# Response of a boundary-limited diamond rod

## Question

A circular diamond rod of diameter $D=$ 1 mm and length $L=$ 50 mm carries heat along its axis at a mean temperature $T=$ 8 K. Its side wall is insulated and scatters phonons diffusely. One condition is changed at a time:

1. The diameter is reduced to 0.5 mm.
2. The temperature is raised to 16 K.
3. The carbon is replaced by pure $^{13}$C.
4. The wall becomes partly specular.
5. The circular section becomes a square of equal area.

For each change, predict the sign and size of the effect on the conductivity $k$ and on the conductance $G=kA/L$, where $A$ is the cross-sectional area.

## Premises and conventions

- Phonons scatter at the wall alone. Internal scattering is left out in every case.
- The solid is an isotropic Debye solid: one longitudinal and two transverse branches $j$, each with constant speed $v_j$.
- A diffuse wall emits every branch isotropically, in equilibrium at the local wall temperature.
- The conductivity is taken in the limit $L/D\to\infty$. The length then enters $G$ alone.
- Temperature differences are small, so the response is linear. The axial heat flux is $q=-k\,dT/dz$, averaged over the section.
- $C_j$ is the heat capacity of branch $j$ per volume, and

$$C=\sum_j C_j,\qquad v=\frac{\sum_j C_jv_j}{\sum_j C_j}.$$

The effective mean free path $\Lambda$ is defined by $k=Cv\Lambda/3$.

## The result that makes the predictions

**Step 1: where a phonon comes from.** Let the wall temperature be $T(z)=T+gz$. Consider a phonon crossing the section $z=0$ at polar angle $\theta$ to the axis. It left the wall a distance $s$ behind, at $z=-s\cos\theta$. Relative to equilibrium at $T$, it belongs to a population with temperature excess $-gs\cos\theta$.

The flux is therefore

$$q=-g\sum_j\frac{C_jv_j}{4\pi}\left\langle\int s\cos^2\theta\,d\Omega\right\rangle ,$$

where the brackets average over the section.

**Step 2: the wall balance.** At any wall point, arrivals with $\cos\theta$ and $-\cos\theta$ have equal weights and opposite temperature excesses. The incoming power equals the emitted power, branch by branch. The linear profile thus satisfies the condition of an insulated wall.

**Step 3: separate the angles.** Let $u$ be the projection of $s$ on the section, so $s=u/\sin\theta$. With $d\Omega=\sin\theta\,d\theta\,d\varphi$, the factors of $\sin\theta$ cancel. Since $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$,

$$\Lambda=\frac38\int_0^{2\pi}\langle u\rangle\,d\varphi .$$

This holds for every convex section.

**Step 4: the circle.** Fix $\varphi$ and divide the disc of radius $R=D/2$ into parallel chords. At distance $b$ from the centre, a chord has length $\ell=2\sqrt{R^2-b^2}$. The mean distance from its points to one end is $\ell/2$. Weighting by area gives

$$\langle u\rangle=\frac{1}{\pi R^2}\int_{-R}^{R}\frac{\ell^2}{2}\,db=\frac{8R}{3\pi}=\frac{4D}{3\pi}.$$

Hence

$$\Lambda=\frac38\,(2\pi)\,\frac{4D}{3\pi}=D,\qquad \boxed{k=\frac{CvD}{3}}.$$

**Step 5: the temperature and the speeds.** For one Debye branch, with $x=\hbar\omega/(k_BT)$ and the upper limit taken to infinity,

$$C_j=\frac{k_B}{2\pi^2}\left(\frac{k_BT}{\hbar v_j}\right)^3\int_0^\infty\frac{x^4e^x}{(e^x-1)^2}\,dx
=\frac{2\pi^2}{15}\,\frac{k_B^4T^3}{\hbar^3v_j^3}.$$

The integral equals $4\pi^4/15$. Insertion into the boxed result gives

$$k=\frac{2\pi^2}{45}\,\frac{k_B^4T^3D}{\hbar^3}\sum_j\frac1{v_j^2}.$$

One power of speed in the transport cancels one of the three inverse powers in the heat capacity.

## Base case

The compiled elastic constants (Ioffe Institute, 300 K) are $C_{11}=$ 1079 GPa, $C_{12}=$ 124 GPa and $C_{44}=$ 578 GPa. The model uses them unchanged at low temperature and assumes a density $\rho=$ 3500 kg/m³. Voigt averaging replaces the cubic crystal by an isotropic one:

$$M_L=\frac{3C_{11}+2C_{12}+4C_{44}}5,\qquad M_T=\frac{C_{11}-C_{12}+3C_{44}}5 .$$

With $v_L=\sqrt{M_L/\rho}$ and $v_T=\sqrt{M_T/\rho}$,

$$\sum_j\frac1{v_j^2}=\rho\left(\frac1{M_L}+\frac2{M_T}\right).$$

| Quantity | Model value |
|---|---:|
| $v_L$ | 18.2 km/s |
| $v_T$ | 12.4 km/s |
| weighted speed $v$ | 13.2 km/s |
| heat capacity $C$ | 25.4 J/(m³ K) |
| mean free path $\Lambda$ | 1 mm |
| conductivity $k$ | 112 W/(m K) |
| conductance $G$ | 1.75 mW/K |

The two transverse branches carry 81.2 % of the heat, because each branch contributes in proportion to $1/v_j^2$.

**Check of the infinite upper limit.** Let $m$ be the mean atomic mass of natural carbon, 12.011 amu. The Debye convention gives each branch $\rho/m$ modes per volume, hence a cut-off wavenumber $(6\pi^2\rho/m)^{1/3}$. Among the cases below, the smallest upper limit in $x$ belongs to the transverse branches at 16 K. It is 129. The integral up to this limit agrees with $4\pi^4/15$ to within one part in a million.

## Change 1: a thinner rod

**Reasoning.** Heat capacity and speed do not contain the diameter. Every wall-to-wall distance shrinks in proportion to $D$, so $\Lambda$ and $k$ fall by the same factor. The conductance also loses area:

$$k\propto D,\qquad G=\frac{k\pi D^2}{4L}\propto D^3.$$

Halving the diameter must halve $k$ and divide $G$ by 8.

**Calculation.** At 0.5 mm, $k=$ 55.8 W/(m K) and $G=$ 0.219 mW/K.

A rod whose conductivity did not depend on $D$ would lose a factor of 4 in conductance, from area alone. The remaining factor of 2 is the shorter free path.

## Change 2: a warmer rod

**Reasoning.** The free path is geometric and stays at $D$. The speeds are constant by premise. The heat capacity is the one factor that moves, and it grows as $T^3$. Doubling the temperature must multiply both $k$ and $G$ by 8. For a small relative rise $\delta$ in temperature, the relative rise in $k$ is $3\delta$ to first order.

**Calculation.** At 16 K, $k=$ 893 W/(m K) and $G=$ 14.0 mW/K.

**Consequence.** Changes 1 and 2 combine into

$$G\propto\frac{(DT)^3}{L}.$$

At fixed length, the conductance depends on diameter and temperature through their product. A rod of half the diameter at twice the temperature has the original conductance, 1.75 mW/K. Its conductivity is 4 times the original, which offsets the loss of area.

## Change 3: heavier atoms

**Reasoning.** The atomic mass rises from 12.011 amu to 13.003 amu. Assume that the elastic constants and the number of atoms per volume stay fixed. The density then rises in proportion to the mass, and every speed falls as $m^{-1/2}$.

The form $k=CvD/3$ may suggest that slower phonons carry less heat. At fixed temperature, however, $C$ also changes:

$$C\propto v^{-3}\propto m^{3/2},\qquad Cv\propto v^{-2}\propto m.$$

The gain in thermally excited modes outweighs the loss of speed. The conductivity must rise, in proportion to the mass.

**Calculation.**

- The speed changes by a factor 0.9611.
- The heat capacity changes by a factor 1.126.
- Their product is 1.083, so $k$ and $G$ rise by 8.26 %.
- The new conductivity is 121 W/(m K).

The same formula gives the response to stiffness. If all three elastic constants are multiplied by $f$ at fixed density, $k$ is divided by $f$.

## Change 4: a partly specular wall

**Reasoning.** Let a fraction $p$ of wall encounters be specular, independent of angle and frequency, with the branch preserved. The remaining fraction $1-p$ is diffuse. A specular reflection does not erase the memory of the temperature at which the phonon was last emitted. The phonon samples a more distant part of the wall, so $k$ must rise.

The circle makes the size simple. Specular reflection preserves the axial direction cosine and the angle of incidence in the section. Successive projected chords therefore have equal length $\ell$.

Trace a phonon back from a point on its chord. The chance that it passed exactly $n$ specular reflections since diffuse emission is $(1-p)p^n$. Averaged over the points of the chord, the projected distance back to that emission is $(n+1/2)\ell$. A diffuse wall gives $\ell/2$. The ratio is

$$\sum_{n=0}^{\infty}(1-p)p^n(2n+1)=\frac{1+p}{1-p},\qquad 0\le p<1.$$

It is the same for every chord, so it multiplies the whole result:

$$\Lambda=D\,\frac{1+p}{1-p}.$$

**Calculation.** For an assumed $p=$ 0.2, the factor is 1.50. The free path becomes 1.50 mm, and $k=$ 167 W/(m K). The conductance rises by the same factor.

**Consequence.** Specularity can offset the smaller diameter of change 1:

- To restore $k$, the factor must be 2, hence $p=1/3$.
- To restore $G$, the factor must be 8, hence $p=7/9$.

The second requirement is stricter because specularity must also make up for the lost area.

The specular fraction $p$ is varied in the figure for a circular rod of diameter 0.5 mm, with the length held at 50 mm and the temperature at 8 K. Both $k$ and $G$ are divided by their values for the diffuse rod of diameter 1 mm. The conductivity regains its base value at $p=1/3$, the conductance only at $p=7/9$, and both climb ever more steeply as $p$ approaches 1.

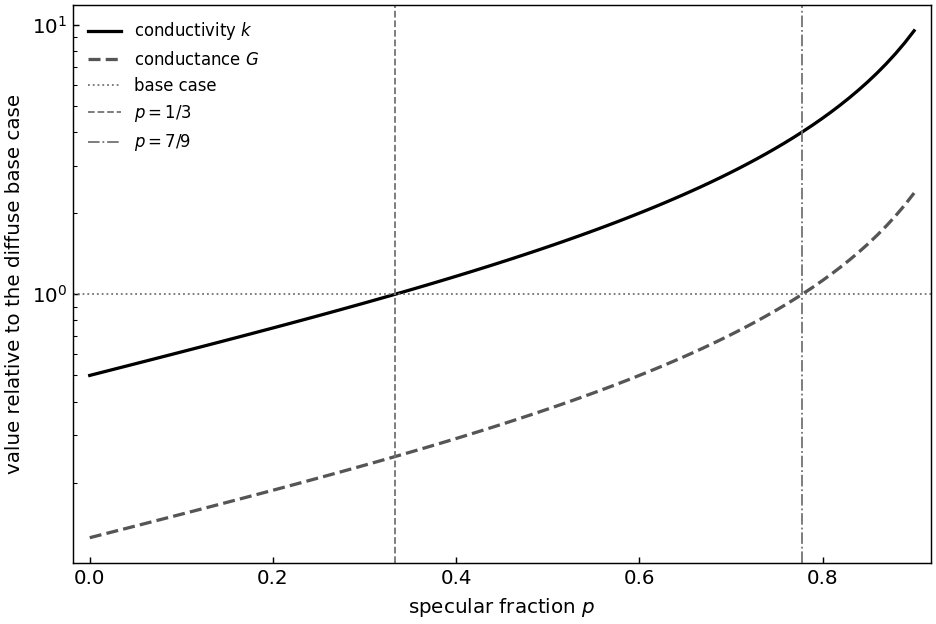

## Change 5: a square section of equal area

**Reasoning.** Area, heat capacity and speed are unchanged. The shape acts through $\Lambda$ alone. In polar coordinates around a point of the section, $dA'=r'\,dr'\,d\varphi$, so

$$\int_0^{2\pi}u\,d\varphi=\int\frac{dA'}{|\mathbf r-\mathbf r'|},\qquad
\Lambda=\frac{3}{8A}\iint\frac{dA\,dA'}{|\mathbf r-\mathbf r'|}.$$

The kernel decreases with separation. By the Riesz rearrangement inequality, the disc gives the largest double integral at fixed area. The square cannot have a longer effective free path than the circle, so the change in $k$ cannot be positive.

**Calculation.** Let the side be $a$. Two points with separation components $x$ and $y$ can be placed in the square over an area $(a-|x|)(a-|y|)$. The integrand has eight equivalent octants. In one octant, set $x=at$ and $y=at\tan\varphi$, with $0<t<1$ and $0<\varphi<\pi/4$:

$$\Lambda_{\rm sq}=3a\int_0^{\pi/4}\frac{d\varphi}{\cos\varphi}\int_0^1(1-t)(1-t\tan\varphi)\,dt .$$

The inner integral is $1/2-(\tan\varphi)/6$. The outer one then gives

$$\Lambda_{\rm sq}=\frac{3a}{2}\left[\ln(1+\sqrt2)-\frac{\sqrt2-1}{3}\right].$$

Equal area requires $a=\sqrt\pi\,D/2=$ 0.886 mm. The free path is 0.9881 mm instead of 1 mm. Both $k$ and $G$ fall by 1.19 %, to $k=$ 110 W/(m K).

The comparison depends on what is held fixed. At equal area the square loses. If its side instead equals $D$, its free path is 1.115 times $D$, and $k$ rises by the same factor.

## Summary of responses

Each row starts from the base case.

| Change | Factor in $k$ | Factor in $G$ | Factor responsible |
|---|---:|---:|---|
| diameter halved | 0.500 | 0.125 | path; area in $G$ |
| temperature doubled | 8 | 8 | heat capacity |
| pure $^{13}$C | 1.08 | 1.08 | heat capacity against speed |
| specular fraction 0.2 | 1.50 | 1.50 | path |
| square, equal area | 0.988 | 0.988 | path |

For a circular rod, the first four responses are contained in

$$k=\frac{2\pi^2}{45}\,\frac{k_B^4T^3}{\hbar^3}\,
\rho\left(\frac1{M_L}+\frac2{M_T}\right)D\,\frac{1+p}{1-p}.$$

The absolute values belong to the model with the assumed density. The factors for diameter, temperature, specularity and shape do not contain that density. The isotope factor contains the mass ratio alone.